# The two-centre Coulomb problem: separated-atom expansion in $1/R$

**Problem.** An electron is bound to a charge $Z_1$, and a second charge $Z_2$ is fixed at a large distance $R$.

(a) Find the energies that arise from the level with principal quantum number $n$, through order $R^{-2}$.

(b) Find the energy that arises from the level $n=1$ of centre 1, through order $R^{-7}$.

(c) Show in what sense these series represent eigenvalues.

(d) Evaluate the shift of a neutral donor by an ionised acceptor in a model of germanium.

## Premises and conventions

1. The electron is a nonrelativistic particle of mass $\mu$ and charge $-e$, and spin is left out. The centres are fixed point charges $Z_1e$ and $Z_2e$ in a uniform medium of relative permittivity $\kappa$. We take $Z_1>0$, while $Z_2$ may have either sign.
2. Lengths and energies are measured in the units
$$a=\frac{4\pi\varepsilon_0\kappa\hbar^2}{\mu e^2},\qquad E_{\mathrm u}=\frac{\hbar^2}{\mu a^2}.\tag{1}$$
3. Centre 1 is the origin, and the $z$ axis points towards centre 2. The distances of the electron from the centres are $r_1$ and $r_2$.
4. $E$ is the electronic energy. It is zero for an electron at rest at infinity and does not contain the energy $Z_1Z_2/R$ of the two centres.
5. The limit is $R\to\infty$ at fixed $Z_1$, $Z_2$ and $n$.

The Hamiltonian is then

$$H=-\tfrac12\nabla^2-\frac{Z_1}{r_1}-\frac{Z_2}{r_2}.$$

**Scaling.** Put

$$\mathbf r=Z_1\mathbf r_1,\qquad D=Z_1R,\qquad q=\frac{Z_2}{Z_1},\qquad E=Z_1^2\,\mathcal E .\tag{2}$$

Each term of $H$ acquires the factor $Z_1^2$, so $\mathcal E$ is an eigenvalue of

$$h=h_0-\frac{q}{|\mathbf r-D\hat{\mathbf z}|},\qquad h_0=-\tfrac12\nabla^2-\frac1r .$$

From here on $r$, $z$ and $\nabla$ refer to the scaled coordinates.

**Multipole expansion.** For $r<D$ the generating function of the Legendre polynomials $P_l=P_l(\cos\theta)$ gives

$$\frac{1}{|\mathbf r-D\hat{\mathbf z}|}=\sum_{l=0}^{\infty}\frac{r^lP_l}{D^{l+1}} .$$

The term $l=0$ is a constant, which shifts every level by $-q/D$ and leaves the wave functions unchanged. Hence

$$h=h_0-\frac qD+W,\qquad W=\sum_{l\ge1}W_l,\qquad W_l=-\frac{q\,r^lP_l}{D^{l+1}} .\tag{3}$$

In parts (a) and (b), $W$ is treated term by term as a formal series in $1/D$, with all integrals taken over the whole space. Part (c) justifies this.

## (a) The level $n$ through order $R^{-2}$

The term of order $D^{-2}$ in (3) is $W_1=-qz/D^2$. The level $n$ of $h_0$ is degenerate, so first-order perturbation theory requires the eigenvalues of $z$ within that level. We construct a basis in which $z$ is diagonal there.

**Step 1. Parabolic states.** Let $u=r-z$ and $v=r+z$, and let $\varphi$ be the azimuth. Then

$$r=\frac{u+v}{2},\qquad z=\frac{v-u}{2},\qquad dV=\frac{u+v}{4}\,du\,dv\,d\varphi,$$

$$\nabla^2=\frac{4}{u+v}\left(\partial_u u\,\partial_u+\partial_v v\,\partial_v\right)+\frac{1}{uv}\,\partial_\varphi^2 .$$

Write the unperturbed energy as $\mathcal E_0=-1/(2n^2)$, with $n>0$ still to be determined. Insert $\psi=U(s)\,V(t)\,e^{im\varphi}$, where $s=u/n$ and $t=v/n$, into $h_0\psi=\mathcal E_0\psi$, and multiply by $-n(u+v)/2$. The equation separates into

$$(sU')'+\left(b_1-\frac{m^2}{4s}-\frac s4\right)U=0$$

and the same equation for $V(t)$ with a constant $b_2$, where $b_1+b_2=n$.

The substitution $U=s^{|m|/2}e^{-s/2}L(s)$ turns this into Laguerre's equation. The solutions that are regular at $s=0$ and decay at infinity are therefore

$$w_k(s)=\sqrt{\frac{k!}{(k+|m|)!}}\;s^{|m|/2}e^{-s/2}L_k^{|m|}(s),\qquad b=k+\frac{|m|+1}{2},$$

with $k=0,1,2,\dots$. They are orthonormal on $0<s<\infty$, and $w_k$ has $k$ zeros for $s>0$. With $U=w_{n_1}$ and $V=w_{n_2}$, the condition $b_1+b_2=n$ becomes

$$n=n_1+n_2+|m|+1 .$$

**Step 2. Meaning of the labels.** The spheroidal coordinates of the two-centre problem are $\xi=(r_1+r_2)/R$ and $\eta=(r_1-r_2)/R$. At fixed $\mathbf r$ we have $|\mathbf r-D\hat{\mathbf z}|=D-z+O(1/D)$, so

$$D(\xi-1)\to r-z=u,\qquad D(1+\eta)\to r+z=v .$$

The paraboloids of constant $u$ are thus the limits of the ellipsoids of constant $\xi$. Hence $n_1=n_\xi$, the number of nodal ellipsoids. The number $n_2$ counts the nodal surfaces of constant $\eta$ that stay near centre 1.

**Step 3. The operator $z$ is diagonal within the level.** States of different $m$ are not coupled, because the integral over $\varphi$ vanishes. For equal $m$, the overlap contains the weight $s+t$, and the matrix element of $z$ contains the weight $(t-s)(t+s)=t^2-s^2$. Each weight is a function of $s$ plus a function of $t$.

Two different states with the same $n$ and $m$ differ in both $n_1$ and $n_2$, since $n_1+n_2$ is fixed. In each term, one of the two integrations is therefore an orthogonality integral and gives zero. The states are orthogonal, and $z$ has no off-diagonal elements between them.

**Step 4. Diagonal elements.** The recurrence relation of the Laguerre polynomials reads

$$s\,w_k=2b\,w_k-\sqrt{(k+1)(k+1+|m|)}\;w_{k+1}-\sqrt{k(k+|m|)}\;w_{k-1}.$$

Projecting it on $w_k$, and then taking its squared norm, gives

$$\int_0^\infty s\,w_k^2\,ds=2b,$$

$$\int_0^\infty s^2w_k^2\,ds=4b^2+(k+1)(k+1+|m|)+k(k+|m|)=6b^2+\frac{1-m^2}{2}.$$

The last equality uses the fact that the two products equal $(b\pm\tfrac12)^2-m^2/4$. Since $z=n(t-s)/2$, the mean value of $z$ is

$$\bar z=\frac n2\,\frac{\iint(t^2-s^2)\,U^2V^2\,ds\,dt}{\iint(s+t)\,U^2V^2\,ds\,dt}
=\frac n2\,\frac{6(b_2^2-b_1^2)}{2(b_1+b_2)}=\frac32\,n\,(n_2-n_1).\tag{4}$$

**Step 5. The energy.** The first-order shift from $W_1$ is $-q\bar z/D^2$. The term $W_2$ enters at order $D^{-3}$, and the second order in $W_1$ enters at $D^{-4}$. Thus

$$\mathcal E=-\frac1{2n^2}-\frac qD+\frac{3qn(n_1-n_2)}{2D^2}+O(D^{-3}).$$

Undoing the scaling (2) gives

$$\boxed{E=-\frac{Z_1^2}{2n^2}-\frac{Z_2}{R}+\frac{3n(n_1-n_2)Z_2}{2Z_1R^2}+O(R^{-3}),\qquad n_1=n_\xi .}\tag{5}$$

The sign can be read from (4). For $n_1>n_2$ the electron lies on average on the side away from centre 2. A positive $Z_2$ then lowers its energy by less than $Z_2/R$, so the third term is positive.

## (b) The level $n=1$ through order $R^{-7}$

The ground state of $h_0$ is nondegenerate, with $\psi_0=e^{-r}/\sqrt\pi$ and $\mathcal E_0=-\tfrac12$. Write $\langle G\rangle=\int\psi_0^2\,G\,dV$. The integrals needed are

$$\langle r^k\rangle=4\int_0^\infty r^{k+2}e^{-2r}dr=\frac{(k+2)!}{2^{k+1}},\qquad \langle P_lP_{l'}\rangle=\frac{\delta_{ll'}}{2l+1}.\tag{6}$$

Radial and angular averages factorise because $\psi_0$ is spherically symmetric.

**Step 1. Perturbation equations.** Expand the state and the energy in orders of $W$, with each correction $\psi^{(j)}$ orthogonal to $\psi_0$. The first-order energy $\langle W\rangle$ vanishes, since $\langle P_l\rangle=0$ for $l\ge1$. The Rayleigh–Schrödinger equations are then

$$(h_0-\mathcal E_0)\psi^{(1)}=-W\psi_0,\qquad (h_0-\mathcal E_0)\psi^{(2)}=-W\psi^{(1)}+\mathcal E^{(2)}\psi_0 .$$

Projecting the equation of order $j$ on $\psi_0$ gives $\mathcal E^{(j)}=\langle\psi_0|W|\psi^{(j-1)}\rangle$. For $j=3$, use the first equation, the hermiticity of $h_0$ and the second equation in turn:

$$\mathcal E^{(3)}=-\langle\psi^{(1)}|h_0-\mathcal E_0|\psi^{(2)}\rangle=\langle\psi^{(1)}|W|\psi^{(1)}\rangle .\tag{7}$$

Each factor $W$ carries at least $D^{-2}$, so the fourth and higher orders begin at $D^{-8}$. Through $D^{-7}$ it is therefore enough to know $\psi^{(1)}$.

**Step 2. The first-order function.** For any function $g$, the relation $\nabla\psi_0=-\hat{\mathbf r}\,\psi_0$ gives

$$(h_0-\mathcal E_0)(g\psi_0)=\psi_0\,\mathcal Lg,\qquad \mathcal L=-\tfrac12\nabla^2+\partial_r .$$

Since $\nabla^2(r^kP_l)=[k(k+1)-l(l+1)]\,r^{k-2}P_l$,

$$\mathcal L(r^kP_l)=\left[k\,r^{k-1}-\tfrac12(k-l)(k+l+1)\,r^{k-2}\right]P_l .\tag{8}$$

For $k=l+1$ the bracket is $(l+1)(r^l-r^{l-1})$, and for $k=l$ it is $l\,r^{l-1}$. Divide the first by $l+1$ and the second by $l$, and add. The terms in $r^{l-1}$ cancel, leaving

$$\mathcal L(f_lP_l)=r^lP_l,\qquad f_l=\frac{r^{l+1}}{l+1}+\frac{r^l}{l}.$$

Consequently

$$\psi^{(1)}=q\sum_{l\ge1}\frac{f_lP_l}{D^{l+1}}\;\psi_0 .\tag{9}$$

This function is orthogonal to $\psi_0$, as required, because it has no part with $l=0$.

**Step 3. Second order.** Insert (9) into $\mathcal E^{(2)}=\langle\psi_0|W|\psi^{(1)}\rangle$. By (6), the cross terms between different $l$ vanish:

$$\mathcal E^{(2)}=-q^2\sum_{l\ge1}\frac{S_l}{D^{2l+2}},\qquad S_l=\frac{1}{2l+1}\left[\frac{\langle r^{2l+1}\rangle}{l+1}+\frac{\langle r^{2l}\rangle}{l}\right].$$

With the moments (6),

$$S_l=\frac{(2l+2)!}{2^{2l+2}(2l+1)}\left[\frac{2l+3}{l+1}+\frac2l\right]=\frac{(2l+2)!\,(l+2)}{2^{2l+2}\,l(l+1)},$$

where $l(2l+3)+2(l+1)=(2l+1)(l+2)$ was used. The dipole term has $S_1=9/4$ and the quadrupole term has $S_2=15/2$. The term $l=3$ is of order $D^{-8}$. Hence

$$\mathcal E^{(2)}=-\frac{9q^2}{4D^4}-\frac{15q^2}{2D^6}+O(D^{-8}).\tag{10}$$

**Step 4. Third order.** Inserting (9) and (3) into (7) gives

$$\mathcal E^{(3)}=-q^3\sum_{l,l',l''\ge1}\frac{\langle f_l\,r^{l'}f_{l''}\rangle\,\langle P_lP_{l'}P_{l''}\rangle}{D^{\,l+l'+l''+3}} .$$

The triple $(1,1,1)$ would contribute at order $D^{-6}$, but its angular factor $\langle\cos^3\theta\rangle$ is zero. Order $D^{-7}$ comes from the triples $(1,2,1)$, $(1,1,2)$ and $(2,1,1)$. Since $P_1^2=\tfrac13+\tfrac23P_2$, their common angular factor is

$$\langle P_1^2P_2\rangle=\frac23\cdot\frac15=\frac2{15}.$$

With $f_1=r^2/2+r$ and $f_2=r^3/3+r^2/2$, the radial functions are

$$r^2f_1^2=\frac{r^6}{4}+r^5+r^4,\qquad 2rf_1f_2=\frac{r^6}{3}+\frac{7r^5}{6}+r^4 .$$

Their sum is $\tfrac7{12}r^6+\tfrac{13}6r^5+2r^4$. Averaging it with (6) and including the angular factor gives

$$\frac2{15}\left(\frac7{12}\cdot\frac{8!}{2^7}+\frac{13}{6}\cdot\frac{7!}{2^6}+2\cdot\frac{6!}{2^5}\right)=\frac{213}{4}.$$

Therefore

$$\mathcal E^{(3)}=-\frac{213\,q^3}{4D^7}+O(D^{-8}).\tag{11}$$

**Step 5. The energy.** Add (10) and (11) to $-\tfrac12-q/D$. By (2), a term $q^j/D^k$ in $\mathcal E$ becomes $Z_2^j/(Z_1^{\,j+k-2}R^k)$ in $E$. Thus

$$\boxed{E=-\frac{Z_1^2}{2}-\frac{Z_2}{R}-\frac{9Z_2^2}{4Z_1^4R^4}-\frac{15Z_2^2}{2Z_1^6R^6}-\frac{213Z_2^3}{4Z_1^8R^7}+O(R^{-8}).}\tag{12}$$

The $R^{-4}$ term has the form $-\tfrac12\alpha F^2$, where $F=|Z_2|/R^2$ is the field of centre 2 at centre 1. This identifies the dipole polarisability as $\alpha=9/(2Z_1^4)$. The $R^{-4}$ and $R^{-6}$ terms lower the energy for either sign of $Z_2$, whereas the $R^{-7}$ term changes sign with $Z_2$.

## (c) The sense of the expansion

The series (3) was obtained for $r<D$ but integrated over all space. To justify the results, we build a trial function and bound its residual.

**Step 1. Form of the corrections.** Call a finite sum of terms $r^jP_l$ with integers $j\ge l$ *admissible*. Products of admissible functions are admissible, because $P_lP_{l'}$ contains Legendre polynomials of degree at most $l+l'$.

At each order in $1/D$ one has to solve $\mathcal Lg=\sigma$, where the source $\sigma$ is built from the multipoles and the lower orders. The energy coefficient of that order is fixed by the condition $\langle\sigma\rangle=0$. Suppose that $\sigma$ is admissible. By (8), its highest power $r^jP_l$ is removed by a multiple of $r^{j+1}P_l$ in $g$, and this step can be repeated downwards.

For $l\ge1$ the process ends at $k=l$, where the second coefficient in (8) vanishes. For $l=0$ it ends at $k=1$ and leaves a multiple of $1/r$. That multiple is zero, because $\langle\sigma\rangle=0$, $\langle\mathcal Lg\rangle=0$ by hermiticity, and $\langle1/r\rangle\ne0$. By induction, every correction is an admissible function times $\psi_0$.

**Step 2. The residual.** Let $\Phi$ and $\mathcal E_7$ be the series for the state that arises from $\psi_0$ and for its energy, both cut after $D^{-7}$. If $W$ is cut after $l=6$, then by construction $(h-\mathcal E_7)\Phi$ is a finite sum of fixed square-integrable functions multiplied by $D^{-8}$ or higher powers of $1/D$.

The error made in cutting $W$ is bounded in two regions.

- For $r<D/2$, the bound $|P_l|\le1$ and the geometric series show that the omitted potential is at most $2|q|r^7/D^8$ in magnitude. Its product with $\Phi$ has a norm of order $D^{-8}$.
- For $r>D/2$, the function $\Phi$ carries the factor $e^{-r}$, and the Coulomb singularity at centre 2 is locally square-integrable. This region contributes less than any power of $1/D$.

Since $\|\Phi\|\to1$, it follows that $\|(h-\mathcal E_7)\Phi\|/\|\Phi\|=O(D^{-8})$.

**Step 3. The eigenvalue.** By the spectral theorem, a self-adjoint operator has a point of its spectrum within this distance of $\mathcal E_7$. The essential spectrum of $h$ is $[0,\infty)$, and $\mathcal E_7\to-\tfrac12$. For large $D$ that point is therefore a discrete eigenvalue, which proves (12) with its remainder.

For (5), take the trial function $\psi+\chi/D^2$, where $\psi$ is a parabolic state and

$$(h_0-\mathcal E_0)\chi=q(z-\bar z)\psi .$$

This equation is solvable because, by part (a), its source is orthogonal to the whole level $n$. The solution decays exponentially, since the source does and $\mathcal E_0$ lies below the continuum. The same estimate then gives a residual of order $D^{-3}$.

Equations (5) and (12) are thus asymptotic expansions of eigenvalues under premises 1–5. For $Z_1=Z_2$, the sum and the difference of $\Phi$ and its mirror image in the midplane both satisfy the residual bound. An even and an odd eigenstate then share the expansion (12).

## (d) A neutral donor near an ionised acceptor in germanium

Model the donor electron as a particle in a single isotropic parabolic band, with an assumed effective mass $\mu$ of 0.2 $m_e$. Both impurities are point charges screened by the static dielectric constant of germanium, $\kappa$ = 16.2 (compiled value, Ioffe Institute). The donor core has $Z_1=1$, and the ionised acceptor has $Z_2=-1$ and lies 50 nm away. Energies are measured from the band edge far from both impurities. The results belong to this model.

Equation (1) gives $a$ = 4.29 nm and $E_{\mathrm u}$ = 20.74 meV, so that $D$ = 11.66. With $q=-1$, the terms of (12) are as follows.

| Term | In units of $E_{\mathrm u}$ | Value in meV |
|---|---|---|
| Isolated donor | $-1/2$ | −10.37 |
| Potential of the acceptor | $+1/D$ | 1.778 |
| Induced dipole | $-9/(4D^4)$ | −0.00252 |
| Induced quadrupole | $-15/(2D^6)$ | −6.17 × 10⁻⁵ |
| Third order | $+213/(4D^7)$ | 3.76 × 10⁻⁵ |

The acceptor raises the level by 1.775 meV, to $E$ = −8.593 meV.

The energy of the two centres is $Z_1Z_2/R=-1/D$, which cancels the second row because the donor is neutral. The interaction energy of the donor and the ion is therefore the sum of the last three rows,

$E_{\mathrm{int}}$ = −0.002544 meV.

**Check against the separated equations.** For states with $m=0$, in spheroidal coordinates,

$$\nabla^2=\frac{4\left[\partial_\xi(\xi^2-1)\partial_\xi+\partial_\eta(1-\eta^2)\partial_\eta\right]}{D^2(\xi^2-\eta^2)},$$

and for $q=-1$ the potential is $4\eta/[D(\xi^2-\eta^2)]$. Insert $\psi=X(\xi)Y(\eta)$ into $h\psi=\mathcal E\psi$, multiply by $D^2(\xi^2-\eta^2)/2$, and put $p^2=-\mathcal ED^2/2$. With a separation constant $\lambda$,

$$\left[-\partial_\xi(\xi^2-1)\partial_\xi+p^2(\xi^2-1)\right]X=-\lambda X,$$

$$\left[-\partial_\eta(1-\eta^2)\partial_\eta+p^2(1-\eta^2)+2D\eta\right]Y=\lambda Y .$$

The ground state has no nodes, so its energy is the one at which the lowest eigenvalues of these two operators add to zero. Diagonalise the first operator in 20 functions $e^{-x/2}L_k(x)$, with $x=2p(\xi-1)$, and the second in 20 normalised Legendre polynomials.

The sum of the lowest eigenvalues changes sign between the energies given by (12) with and without its $R^{-7}$ term. Linear interpolation to the zero gives $E_{\mathrm{int}}$ = −0.002549 meV. The series (12) differs from this value by 4.4 × 10⁻⁶ meV, which is less than a fifth of its last retained term.

The plot below shows $E_{\mathrm{int}}$ divided by the induced-dipole term $-9E_{\mathrm u}/(4D^4)$ as a function of $R$, for $Z_1=1$, $Z_2=-1$, $\mu$ = 0.2 $m_e$ and $\kappa$ = 16.2, with the distance of 50 nm marked. The result of the separated equations lies between the series (12) cut after $R^{-6}$ and the series cut after $R^{-7}$, and it approaches the latter as $R$ grows. It stays close to the dipole term throughout, because the quadrupole and third-order terms have opposite signs for $Z_2<0$ and partly cancel.

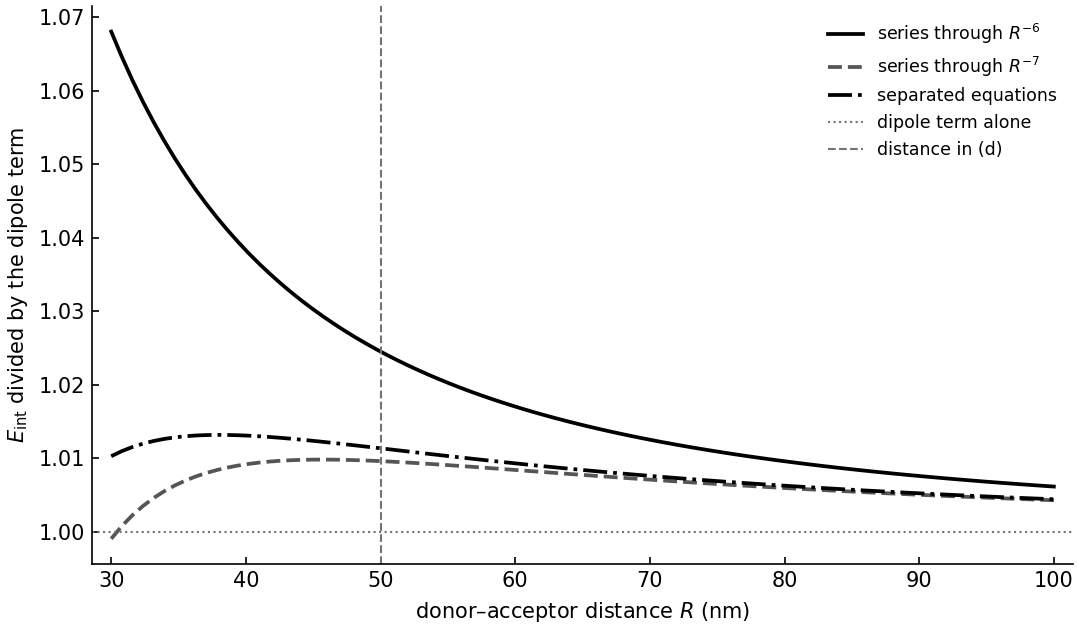

